In the Hatano–Nelson chain, a model in which a particle hops to the right with amplitude $t_R$ and to the left with a smaller amplitude $t_L$, the shape of the eigenvectors and the stability of the spectrum are governed by one number, $r=\sqrt{t_R/t_L}$. With open ends, all $N$ energies are real and every right eigenvector piles up at the right end, under an envelope that shrinks by a factor $r$ per site away from it. This decay is a spatial property, read from the amplitudes of a single chain.

The second quantity is spectral. Join the last site to the first by a weak bond, with both hopping amplitudes reduced by a factor $\delta$, and increase $\delta$ until the first energies become complex. No eigenvector need be inspected.

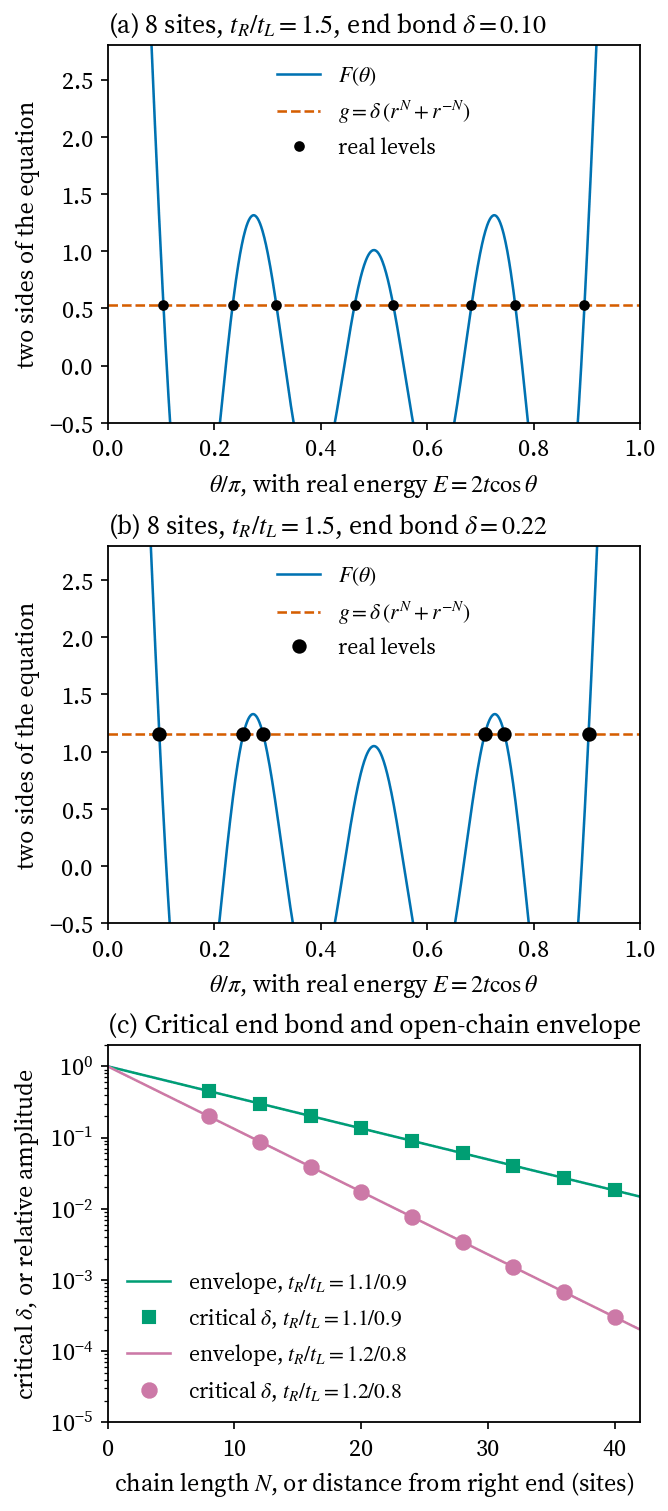

Panels (a) and (b) show how the threshold arises in a chain of eight sites. Real energies $E=2t\cos\theta$, with $t=\sqrt{t_Rt_L}$, occur where the blue curve $F(\theta)$, fixed by $N$ and $\delta$, meets the dashed line. Strengthening the bond raises the line while the arches hardly move. The lowest arch, at the centre, loses contact first. Its two crossings merge at $E=0$ and leave the real axis as a complex-conjugate pair; the black dots in (b) are the levels that remain real.

Panel (c) compares the two quantities. The symbols are critical bond strengths, each found from the spectrum of a chain of different length; the lines are envelopes of open chains. The leftmost pink symbol belongs to the chain of (a) and (b), and its height lies between their two values of $\delta$.

The spectral data alone therefore yield the decay length. Find the chain length at which the pink symbols pass $10^{-2}$ and divide it by $\ln 100\approx4.6$. The result, just under five sites, is the distance over which an open-chain eigenvector falls by a factor $e$. At the same chain length the teal symbols have dropped by only one decade, so the decay length there is about twice as long.

The link is a change of scale. Dividing out the envelope makes the interior hopping symmetric, with amplitude $t$ both ways, and leaves the energies unchanged. The hop from the last site to the first, however, becomes $\delta t\,r^N$. It matches the interior hopping when $\delta=r^{-N}$, the envelope's decay over one full circuit of the closed chain. This threshold is exact when $N$ is a multiple of four, as for all the symbols shown; for other lengths of at least three sites, the energies are still all real below $r^{-N}$, but complex ones may first appear at a slightly stronger bond.